\textbf{Question: How far does excess imprint resist spread under a flexible glass stamp?}

I have 1 nL of excess resist, viscosity $\mu=100\,\mathrm{mPa\,s}$, between a rigid wafer and a glass stamp of thickness $d=10\,\mu\mathrm{m}$. The stamp has an assumed Young's modulus $E=70\,\mathrm{GPa}$ and an assumed Poisson ratio $\nu=0.2$. The wafer is prewetted by a layer $h_0=10\,\mathrm{nm}$ that fills the gap around the excess. The round bulge starts with radius $R_0=0.8\,\mathrm{mm}$. Bending of the stamp is the only drive. What are its radius and central height after $1000\,\mathrm{s}$?

\textbf{Answer}

The bulge relaxes by peeling the stamp off the thin layer at its rim, so $h_0$ enters the spreading law. I assume lubrication flow, no slip on either wall, no stamp tension, and $h_0\ll H$, where $H$ is the central height above the layer.

\textbf{1. Bulge.} The plate pressure is $p=B\nabla^4h$, with
\begin{equation}
B=\frac{Ed^3}{12(1-\nu^2)}.
\end{equation}
Here $B$ is 6.08 × 10⁻⁶ N\,m. At leading order $p$ is uniform inside the bulge (checked in step 4). With zero excess height and slope at $r=R$,
\begin{equation}
h-h_0=H\left(1-\frac{r^2}{R^2}\right)^2,\qquad H=\frac{3V}{\pi R^2},
\end{equation}
where $V$ is the excess volume. The pressure is $p=64BH/R^4$, and the curvature at the rim is
\begin{equation}
\kappa=h''(R)=\frac{8H}{R^2}=\frac{24V}{\pi R^4}.
\end{equation}

\textbf{2. Rim.} Let the rim advance at speed $c$ along $x$, pointing outwards. The flux per width is $-(h^3/12\mu)\,\partial_xp$, so volume conservation in the moving frame gives
\begin{equation}
Bh^3h^{(5)}=-12\mu c\,(h-h_0).
\end{equation}
Put $h=h_0G(\xi)$ and $x=\ell\xi$, with $\ell^5=Bh_0^3/(12\mu c)$. Then $G^3G^{(5)}=-(G-1)$, with $G\to1$ ahead and $G''\to a$ behind, where $a$ is a pure number. Matching $\kappa=ah_0/\ell^2$ gives
\begin{equation}
c=\frac{B\,h_0^{1/2}}{12\mu}\left(\frac{\kappa}{a}\right)^{5/2}.
\end{equation}
I don't solve for $a$ here, but use the assumed value $a=1$. The result is therefore an estimate.

\textbf{3. Spreading law.} Setting $c=dR/dt$ and integrating,
\begin{equation}
R^{11}=R_0^{11}+Kt,\qquad
K=\frac{11B\,h_0^{1/2}}{12\mu}\left(\frac{24V}{\pi a}\right)^{5/2}.
\end{equation}
The units of $K$ are $(\mathrm{m^3/s})\,\mathrm{m^{1/2}}\,\mathrm{m^{15/2}}=\mathrm{m^{11}/s}$. With $V=0.001\,\mathrm{mm^3}$,
\begin{equation}
R^{11}=(0.0859+0.898)\,\mathrm{mm^{11}},
\end{equation}
and hence
\begin{equation}
\boxed{R\approx0.999\,\mathrm{mm},\qquad H\approx0.958\,\mu\mathrm{m}.}
\end{equation}

When $Kt\gg R_0^{11}$, this becomes
\begin{equation}
R\propto\left(\frac{B\,V^{5/2}h_0^{1/2}\,t}{\mu}\right)^{1/11}.
\end{equation}
Ten times the time then multiplies $R$ by 1.23. In the same limit $R\propto a^{-5/22}$, so doubling $a$ multiplies $R$ by 0.854.

Time $t$ is varied in the plot of the bulge radius $R$, with $V=0.001\,\mathrm{mm^3}$, $h_0=10\,\mathrm{nm}$, $R_0=0.8\,\mathrm{mm}$, $a=1$ and the stamp and viscosity given above held fixed. The radius stays close to $R_0$ at first, turns upwards around $t=R_0^{11}/K\approx96\,\mathrm{s}$, and then merges with the long-time power law $R=(Kt)^{1/11}$.

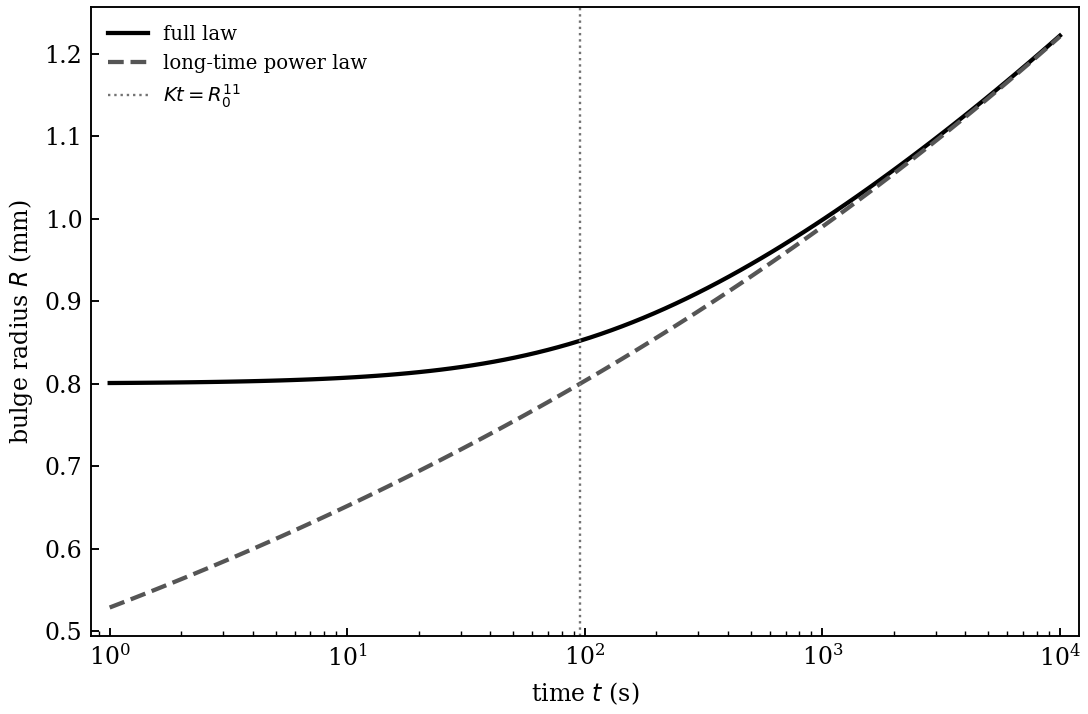

\textbf{4. Consistency.} The pressure drop across the interior is of order $12\mu cR/H^2$. Relative to $p$ this is
\begin{equation}
\frac{12\mu cR/H^2}{64BH/R^4}=\frac{2\sqrt2}{a^{5/2}}\sqrt{\frac{h_0}{H}},
\end{equation}
which vanishes as $h_0/H\to0$. Here it is 0.29, so the boxed values are leading-order estimates. The rim length $\ell=36\,\mu\mathrm{m}$ lies between $d$ and $R$, as a thin-plate description of a narrow rim requires.